# Convergence rates of the norm, the energy and the on-top pair density

A basis that resolves the relative motion of two electrons up to a momentum $Q$ omits the high-momentum tail of their cusp. Three errors follow from this one tail. The missing norm falls as $Q^{-5}$, the energy error falls as $Q^{-3}$, and the on-top pair density is too large by the fraction $4/(\pi Q)$. In a hierarchy of bases with cardinal number $X$ the rates become $X^{-5}$, $X^{-3}$ and $X^{-1}$. These are leading-order results under the premises P1 to P5 below.

## Conventions

We use Hartree atomic units: lengths in $a_0$, momenta in $a_0^{-1}$ and energies in $E_\mathrm{h}$. Two nonrelativistic electrons move around a fixed point nucleus of charge $Z$ at the origin. Their midpoint and relative coordinates are

$$
\mathbf R=\tfrac12(\mathbf r_1+\mathbf r_2),\qquad \mathbf r=\mathbf r_1-\mathbf r_2,\qquad r=r_{12}.
$$

The transformation has unit Jacobian, and the Hamiltonian becomes

$$
H=-\tfrac14\nabla_R^2-\nabla_r^2+V,\qquad V=\frac1r-\frac{Z}{r_1}-\frac{Z}{r_2}. \tag{1}
$$

A relative momentum $\mathbf q$ therefore carries the kinetic energy $q^2$.

Let $\Psi(\mathbf R,\mathbf r)$ be the real, normalised spatial part of a bound singlet eigenstate with energy $E$. Exchanging the electrons reverses $\mathbf r$, so $\Psi$ is even in $\mathbf r$. The on-top amplitude, the on-top pair density and its integral are

$$
\Psi_0(\mathbf R)=\Psi(\mathbf R,\mathbf 0),\qquad P(\mathbf R)=\Psi_0(\mathbf R)^2,\qquad D=\langle\delta(\mathbf r)\rangle=\int P\,d^3R .
$$

This normalisation counts the electron pair once. Fourier transforms are taken in $\mathbf r$ at fixed $\mathbf R$:

$$
\tilde f(\mathbf q)=\int e^{-i\mathbf q\cdot\mathbf r}f(\mathbf r)\,d^3r,\qquad f(\mathbf r)=\int e^{i\mathbf q\cdot\mathbf r}\tilde f(\mathbf q)\,\frac{d^3q}{(2\pi)^3}.
$$

For an isotropic integrand the measure $d^3q/(2\pi)^3$ reduces to $q^2\,dq/(2\pi^2)$.

## Premises

- **P1, form at coalescence.** For $\mathbf R\neq\mathbf 0$ and small $r$, $\Psi=A+rB$, where $A$ and $B$ are smooth functions of the vectors $\mathbf R$ and $\mathbf r$, both even in $\mathbf r$. The amplitude $\Psi_0$ and its gradient are square integrable, and $D>0$.
- **P2, truncation.** The basis represents all of $\Psi$, including the cusps at the nucleus, except the Fourier components with $q>Q$ of the leading electron–electron singularity. Step 2 constructs this omitted part $\chi$.
- **P3, retained part.** The function $\Psi_Q=\Psi-\chi$ keeps its amplitudes and is not reoptimised. Expectation values are taken with $\Psi_Q$ after renormalisation.
- **P4, local cutoff.** If $Q$ depends on $\mathbf R$, each volume element contributes what it would under a uniform cutoff equal to the local value. Gradients of $Q$ are dropped. The leading terms are integrated over $\mathbf R$, and these integrals are taken to converge.
- **P5, hierarchy.** Level $X$ of the principal expansion contains the shells $n=1,\dots,X$, each with all orbitals of angular momentum $l=0,\dots,n-1$. The orbitals occupy a phase-space volume $(2\pi)^3$ each and fill a momentum ball of radius $Q(\mathbf R)$ at each point. The shape of $Q(\mathbf R)$ is independent of $X$. In the electron momenta $\mathbf K/2\pm\mathbf q$ the total momentum $\mathbf K$ is dropped against $\mathbf q$, so the orbital cutoff is also the cutoff on $q$.

Steps 1 to 6 use P1 to P3 with a uniform cutoff. P4 and P5 enter in Step 7.

## Step 1: the cusp

Since $\nabla_r^2\,r=2/r$, the product rule gives

$$
\nabla_r^2(rB)=\frac{2B}{r}+2\,\hat{\mathbf r}\cdot\nabla_rB+r\,\nabla_r^2B .
$$

At fixed $\mathbf R\neq\mathbf 0$ the nuclear attraction stays bounded as $r\to0$, and so do the derivatives of $A$ and $B$. Inserting P1 into the Schrödinger equation leaves

$$
0=(H-E)\Psi=\frac{A-2B}{r}+\text{bounded terms}.
$$

The numerator must vanish at $r=0$, where $A=\Psi_0$. Hence $B(\mathbf R,\mathbf 0)=\Psi_0/2$. The even function $A$ has no term linear in $\mathbf r$, and we obtain Kato's cusp condition in the form

$$
\Psi(\mathbf R,\mathbf r)=\Psi_0(\mathbf R)\left(1+\tfrac12r\right)+O(r^2). \tag{2}
$$

## Step 2: the omitted amplitudes

The term $r/2$ grows without bound, so we carry its singularity by a decaying function with the same slope. For any $\gamma>0$ define

$$
u(r)=-\frac{e^{-\gamma r}}{2\gamma}=-\frac{\cosh\gamma r}{2\gamma}+\frac{\sinh\gamma r}{2\gamma}.
$$

The cosh term is a power series in $r^2$ and is smooth in $\mathbf r$. The sinh term is $r$ times a smooth, even function whose value at the origin is $1/2$. By Eq. (2), the non-smooth part of $\Psi-\Psi_0u$ then starts at third order in $r$. The product $\Psi_0u$ thus contains the leading singularity named in P2.

Integrating over angles and using $\int_0^\infty r\,e^{-\gamma r}\sin qr\,dr=2\gamma q/(q^2+\gamma^2)^2$ gives

$$
\tilde u(q)=\frac{4\pi}{q}\int_0^\infty r\,u(r)\sin qr\,dr=-\frac{4\pi}{(q^2+\gamma^2)^2}.
$$

The omitted part has $\tilde\chi=0$ for $q<Q$, and for $q>Q$

$$
\tilde\chi(\mathbf R,\mathbf q)=-\frac{4\pi\Psi_0(\mathbf R)}{(q^2+\gamma^2)^2}=-\frac{4\pi\Psi_0(\mathbf R)}{q^4}\left[1+O(\gamma^2/q^2)\right]. \tag{3}
$$

The leading amplitude is independent of $\gamma$, and its sign is opposite to that of $\Psi_0$. All order symbols in Steps 3 to 6 refer to $Q\to\infty$ at fixed $\gamma$.

## Step 3: the missing norm

We define the missing norm as $\nu=\langle\chi|\chi\rangle$. Parseval's theorem turns the integral over $\mathbf r$ into one over $\mathbf q$, and the integral of $\Psi_0^2$ over $\mathbf R$ gives $D$:

$$
\nu=\frac{D}{2\pi^2}\int_Q^\infty\frac{16\pi^2\,q^2\,dq}{(q^2+\gamma^2)^4}=\frac{8D}{5Q^5}\left[1+O(Q^{-2})\right]. \tag{4}
$$

The leading term comes from $\int_Q^\infty q^{-6}dq=1/(5Q^5)$. It is also an upper bound on $\nu$, because $(q^2+\gamma^2)^{-4}<q^{-8}$.

By the triangle inequality, $\|\Psi_Q\|$ differs from 1 by at most $\sqrt\nu$. The renormalisation factor therefore satisfies

$$
M=\langle\Psi_Q|\Psi_Q\rangle=1+O(Q^{-5/2}). \tag{5}
$$

## Step 4: the error of an expectation value

Let $W$ be a real symmetric operator, and write $\bar W=W-\langle\Psi|W|\Psi\rangle$, so that $\langle\Psi|\bar W|\Psi\rangle=0$. Expanding $\langle\Psi-\chi|\bar W|\Psi-\chi\rangle$ and dividing by $M$ gives

$$
\langle W\rangle_Q-\langle W\rangle=\frac{-2\langle\chi|\bar W|\Psi\rangle+\langle\chi|\bar W|\chi\rangle}{M}. \tag{6}
$$

The error has one term linear in the omitted amplitudes and one quadratic in them. For $W=H$ the linear term vanishes, because $(H-E)\Psi=0$. For $W=\delta(\mathbf r)$ it survives, as Step 6 shows.

## Step 5: the energy

With $W=H$, Eq. (6) reads

$$
\Delta E=\langle H\rangle_Q-E=\frac{\langle\chi|H-E|\chi\rangle}{M}.
$$

We take the terms of Eq. (1) in turn.

**Relative kinetic energy.** The operator $-\nabla_r^2$ inserts a factor $q^2$ into the integral of Eq. (4):

$$
T_\chi=\|\nabla_r\chi\|^2=8D\int_Q^\infty\frac{q^4\,dq}{(q^2+\gamma^2)^4}=\frac{8D}{3Q^3}\left[1+O(Q^{-2})\right].
$$

**Midpoint kinetic energy and the constant $E$.** For a uniform cutoff, $\nabla_R$ acts on the factor $\Psi_0$ in Eq. (3). The midpoint kinetic energy is then $(\nu/4D)\int|\nabla\Psi_0|^2d^3R$, which is $O(Q^{-5})$ by P1. The term $-E\nu$ has the same order.

**Coulomb terms.** Hardy's inequality in three dimensions states that $\|f/|\mathbf r-\mathbf a|\|\le2\|\nabla_rf\|$ for any fixed point $\mathbf a$ and any square-integrable $f$ with square-integrable gradient. We apply it at each $\mathbf R$, with $r_1=|\mathbf r+2\mathbf R|/2$ and $r_2=|\mathbf r-2\mathbf R|/2$. Together with the Cauchy–Schwarz inequality it gives

$$
|\langle\chi|V|\chi\rangle|\le2(1+4Z)\sqrt{\nu\,T_\chi}=O(Q^{-4}).
$$

The relative kinetic energy is thus the leading term. By Eq. (5), division by $M$ leaves it unchanged at this order:

$$
\Delta E=\frac{8D}{3Q^3}+O(Q^{-4}). \tag{7}
$$

The leading energy error is positive. It decays more slowly than the missing norm by two powers of $Q$, since each omitted component is weighted by its kinetic energy.

## Step 6: the on-top pair density

At $\mathbf r=\mathbf 0$ every plane wave equals 1, so the omitted amplitudes add with a common sign:

$$
\chi(\mathbf R,\mathbf 0)=\frac{1}{2\pi^2}\int_Q^\infty\tilde\chi\,q^2\,dq=-s(Q)\,\Psi_0(\mathbf R),\qquad s(Q)=\frac2\pi\int_Q^\infty\frac{q^2\,dq}{(q^2+\gamma^2)^2}.
$$

An antiderivative of the last integrand is $\arctan(q/\gamma)/(2\gamma)-q/[2(q^2+\gamma^2)]$. Hence

$$
s(Q)=\frac1\pi\left[\frac1\gamma\arctan\frac\gamma Q+\frac{Q}{Q^2+\gamma^2}\right]=\frac{2}{\pi Q}-\frac{4\gamma^2}{3\pi Q^3}+O(Q^{-5}). \tag{8}
$$

Subtracting $\chi$ multiplies the on-top amplitude by $1+s$, with $s>0$. The truncated on-top density is therefore $P_Q=P\,(1+s)^2/M$. The terms $2s$ and $s^2$ are linear and quadratic in the omitted amplitudes, as in Eq. (6). Since $s^2=O(Q^{-2})$ and $M$ obeys Eq. (5),

$$
P_Q(\mathbf R)=P(\mathbf R)\left[1+\frac{4}{\pi Q}+O(Q^{-2})\right],\qquad \frac{D_Q-D}{D}=\frac{4}{\pi Q}+O(Q^{-2}), \tag{9}
$$

where $D_Q=\int P_Q\,d^3R$. The truncated function has too much density at coalescence. At a given $Q$ the leading fraction is independent of $Z$ and of the size of $\Psi_0$.

A change of variable ties the three exponents together. Substituting $\mathbf q=Q\mathbf y$ in the inverse transform of the leading term of Eq. (3) gives $\chi\simeq\Psi_0\,Q^{-1}F(Qr)$, with a function $F$ that does not depend on $Q$. The omitted part has height proportional to $Q^{-1}$ and occupies a relative volume proportional to $Q^{-3}$. The norm is height squared times volume, $Q^{-5}$. Two gradients raise this to $Q^{-3}$ for the energy. The on-top error is proportional to the height itself, $Q^{-1}$.

## Step 7: from the cutoff to the cardinal number

Shell $n$ holds $\sum_{l=0}^{n-1}(2l+1)=n^2$ orbitals. The number of orbitals at level $X$ is

$$
N_X=\sum_{n=1}^Xn^2=\frac{X(X+1)(2X+1)}{6}=\frac13\left[\left(X+\tfrac12\right)^3-\tfrac14\left(X+\tfrac12\right)\right].
$$

By P5 the number of orbitals per unit volume is $(4\pi Q^3/3)/(2\pi)^3=Q^3/(6\pi^2)$. Its shape is the same at every level, so it equals $N_Xw(\mathbf R)$ for a fixed profile $w$ with $\int w\,d^3R=1$. Solving for the cutoff gives

$$
Q(\mathbf R)=\left[6\pi^2N_X\,w(\mathbf R)\right]^{1/3}. \tag{10}
$$

By P4, each ratio $D/Q^j$ in Eqs. (4), (7) and (9) is replaced by $\int P\,Q^{-j}d^3R$. With the level-independent integrals $I_j=\int P\,w^{-j/3}d^3R$, the leading terms are

$$
\nu\simeq\frac{8I_5}{5\,(6\pi^2N_X)^{5/3}},\qquad \Delta E\simeq\frac{8I_3}{3\,(6\pi^2N_X)},\qquad D_X-D\simeq\frac{4I_1}{\pi\,(6\pi^2N_X)^{1/3}}. \tag{11}
$$

Here $D_X$ is the value of $\langle\delta(\mathbf r)\rangle$ at level $X$. Because $N_X^{1/3}=3^{-1/3}(X+\tfrac12)[1+O(X^{-2})]$, the rates for large $X$ are

$$
\boxed{\;\nu\propto X^{-5},\qquad \Delta E\propto X^{-3},\qquad D_X-D\propto X^{-1}.\;}
$$

The profile $w$ sets the three prefactors and does not affect the exponents.

## Step 8: the profile that minimises the energy error

At fixed $N_X$ the leading energy error is smallest when $I_3=\int(P/w)\,d^3R$ is smallest. The Cauchy–Schwarz inequality gives

$$
\left(\int|\Psi_0|\,d^3R\right)^2\le\int\frac Pw\,d^3R\int w\,d^3R=I_3,
$$

with equality when $w$ is proportional to $|\Psi_0|$. The optimal profile and its energy error are

$$
w=\frac{|\Psi_0|}{\int|\Psi_0|\,d^3R},\qquad \Delta E\simeq\frac{4}{9\pi^2N_X}\left(\int|\Psi_0|\,d^3R\right)^2. \tag{12}
$$

Raising the local cutoff by $dQ$ adds $Q^2dQ/(2\pi^2)$ orbitals per unit volume and lowers the energy by $8P\,dQ/Q^4$ per unit volume. The gain per orbital is $16\pi^2P/Q^6$. For the optimal profile $Q^6$ is proportional to $P$, so this gain is the same at every point. We call such a hierarchy correlation-consistent: orbitals that recover equal amounts of energy enter together.

## Step 9: consequence for extrapolation

Put $h_X=N_X^{-1/3}$ and suppose that a quantity behaves as $G_X=G+a\,h_X^p$. Eliminating $a$ between two levels $X$ and $Y$ gives the estimate

$$
G^{(p)}=\frac{h_Y^p\,G_X-h_X^p\,G_Y}{h_Y^p-h_X^p}. \tag{13}
$$

By Eq. (11), the leading error is removed with $p=5$ for the norm, $p=3$ for the energy and $p=1$ for the on-top density. If the energy exponent is applied to a quantity with $G_X=G+a\,h_X$, the remaining error is

$$
G^{(3)}-G=a\,\frac{h_Y^3h_X-h_X^3h_Y}{h_Y^3-h_X^3}=a\,\frac{h_Xh_Y(h_X+h_Y)}{h_X^2+h_Xh_Y+h_Y^2}.
$$

For consecutive levels and large $X$, the ratio $h_Y/h_X$ tends to 1 and the right side approaches $\tfrac23a\,h_X$. In that limit an inverse-cubic extrapolation leaves two thirds of the on-top error in place.

## Numerical illustration: the on-top pair density of H⁻

### Model amplitude

For $Z=1$ we take $\Psi_0$ from an assumed model function that satisfies the cusp condition of Eq. (2):

$$
\Psi_\mathrm{mod}=C\,e^{-\zeta(r_1+r_2)}f,\qquad f=1+\tfrac12r .
$$

This function supplies the on-top amplitude for Eqs. (11) and (12). The numbers below are those of a state with this amplitude and belong to the model.

Let $\langle\cdots\rangle_0$ denote an average over the normalised density proportional to $e^{-2\zeta(r_1+r_2)}$. In the Hylleraas coordinates $\sigma=r_1+r_2$ and $\tau=r_1-r_2$, for a function $g$ even in $\tau$,

$$
\langle g\rangle_0=2\zeta^6\int_0^\infty d\sigma\,e^{-2\zeta\sigma}\int_0^\sigma dr\,r\int_0^rd\tau\,(\sigma^2-\tau^2)\,g .
$$

With $U=1/r_1+1/r_2=4\sigma/(\sigma^2-\tau^2)$, the inner integrands are polynomials, and

$$
S=\langle f^2\rangle_0=1+\frac{35}{16\zeta}+\frac{3}{2\zeta^2},\qquad \langle f^2U\rangle_0=2\zeta+\frac{15}{4}+\frac{9}{4\zeta},\qquad \left\langle\frac{f^2}{r}\right\rangle_0=\frac{5\zeta}{8}+1+\frac{35}{64\zeta}.
$$

The kinetic operator multiplies the exponential by $-\zeta^2+\zeta U$, and $|\nabla_1f|^2=|\nabla_2f|^2=1/4$. Integration by parts then gives the kinetic contribution $-\zeta^2S+\zeta\langle f^2U\rangle_0+\tfrac14=\zeta^2+25\zeta/16+1$. Adding the potential terms and dividing by $S$ yields

$$
E_\mathrm{mod}(\zeta)=\frac1S\left(\zeta^2+\frac{3\zeta}{16}-\frac74-\frac{109}{64\zeta}\right).
$$

The minimum lies at $\zeta$ = 0.826 $a_0^{-1}$, with energy −0.5088 $E_\mathrm{h}$. This is below the energy $-\tfrac12E_\mathrm{h}$ of a hydrogen atom and a free electron at rest, so the model anion is bound. Normalisation gives $C^2=\zeta^6/(\pi^2S)$, and

$$
P(R)=C^2e^{-4\zeta R},\qquad D=\frac{\zeta^3}{8\pi S}.
$$

The values are $P(0)$ = 0.00552 $a_0^{-6}$ and $D$ = 0.00384 $a_0^{-3}$.

### Errors along the hierarchy

Equations (12) and (10) give the profile and the local cutoff:

$$
w=\frac{\zeta^3}{\pi}e^{-2\zeta R},\qquad Q(R)=Q_0\,e^{-2\zeta R/3},\qquad Q_0=\zeta\,(6\pi N_X)^{1/3}.
$$

The leading local excess $4/(\pi Q)$ is thus smallest at the nucleus and grows outward. With $x=4\zeta R$,

$$
\frac1D\int P\,Q^{-j}\,d^3R=\frac{1}{2Q_0^j}\int_0^\infty x^2e^{-(1-j/6)x}\,dx=\frac{1}{Q_0^j}\left(\frac{6}{6-j}\right)^3 .
$$

The integral converges for $j<6$, which covers the three cases required by P4. Writing $\varepsilon=(D_X-D)/D$, the leading terms are

$$
\nu\simeq\frac{1728\,D}{5\,Q_0^5},\qquad \Delta E\simeq\frac{64\,D}{3\,Q_0^3},\qquad \varepsilon\simeq\frac{864}{125\,\pi\,Q_0}. \tag{14}
$$

We also evaluate the on-top excess before renormalisation without expanding $s$:

$$
\tilde\varepsilon=\frac12\int_0^\infty x^2e^{-x}\left\{\left[1+s\!\left(Q_0e^{-x/6}\right)\right]^2-1\right\}dx .
$$

This uses the closed form in Eq. (8) with an assumed $\gamma$ = 1 $a_0^{-1}$. The columns $\nu$, $\Delta E$ and $\varepsilon$ of the table are the leading terms of Eq. (14), which do not contain $\gamma$. By Step 3, the entries for $\nu$ are upper bounds on the missing norm for every $\gamma$.

| $X$ | $N_X$ | $Q_0$ ($a_0^{-1}$) | $\nu$ | $\Delta E$ ($\mathrm{m}E_\mathrm{h}$) | $\varepsilon$ (%) | $\tilde\varepsilon$ (%) |
|---|---|---|---|---|---|---|
| 3 | 14 | 5.30 | 3.17 × 10⁻⁴ | 0.550 | 41.5 | 41.9 |
| 4 | 30 | 6.83 | 8.91 × 10⁻⁵ | 0.257 | 32.2 | 32.9 |
| 5 | 55 | 8.36 | 3.24 × 10⁻⁵ | 0.140 | 26.3 | 27.0 |
| 6 | 91 | 9.89 | 1.40 × 10⁻⁵ | 0.0847 | 22.2 | 22.9 |
| 12 | 650 | 19.1 | 5.29 × 10⁻⁷ | 0.0119 | 11.5 | 11.8 |

From $X=6$ to $X=12$ the leading terms shrink by factors of 26.5 for the norm, 7.14 for the energy and 1.93 for the on-top density. At $X=6$ the leading energy error is 0.0847 $\mathrm{m}E_\mathrm{h}$, while the leading on-top excess is still 22.2 %.

The plot below shows the three leading terms of Eq. (14) for the model with $\zeta$ = 0.826 $a_0^{-1}$, with $X$ treated as continuous and the energy error divided by $|E_\mathrm{mod}|$. On the logarithmic axes the slopes approach $-5$ for the norm, $-3$ for the energy and $-1$ for the on-top density, so the on-top excess lags ever further behind the other two errors. The points are the tabulated $\tilde\varepsilon$ for $\gamma$ = 1 $a_0^{-1}$ and lie close to the leading term $\varepsilon$.

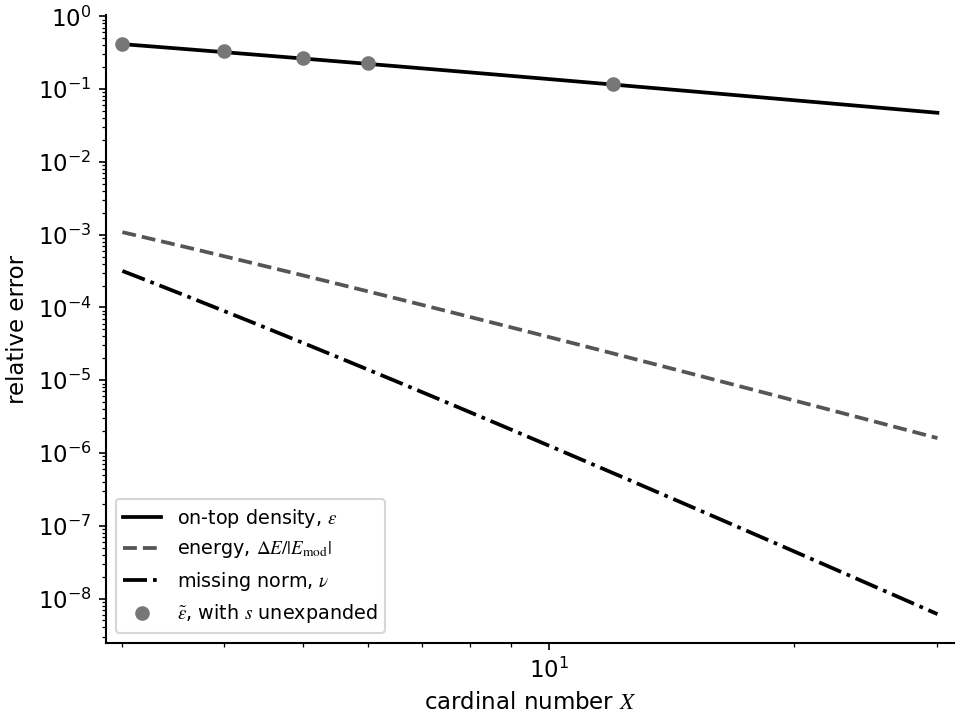

Finally, apply Eq. (13) to the values $D(1+\tilde\varepsilon)$ at $X=5$ and $X=6$, which are 0.00488 and 0.00472 $a_0^{-3}$. The energy exponent $p=3$ gives 0.00448 $a_0^{-3}$, which is 16.6 % above the model's $D$. The on-top exponent $p=1$ gives 0.00385 $a_0^{-3}$, with a relative error of 0.2 %.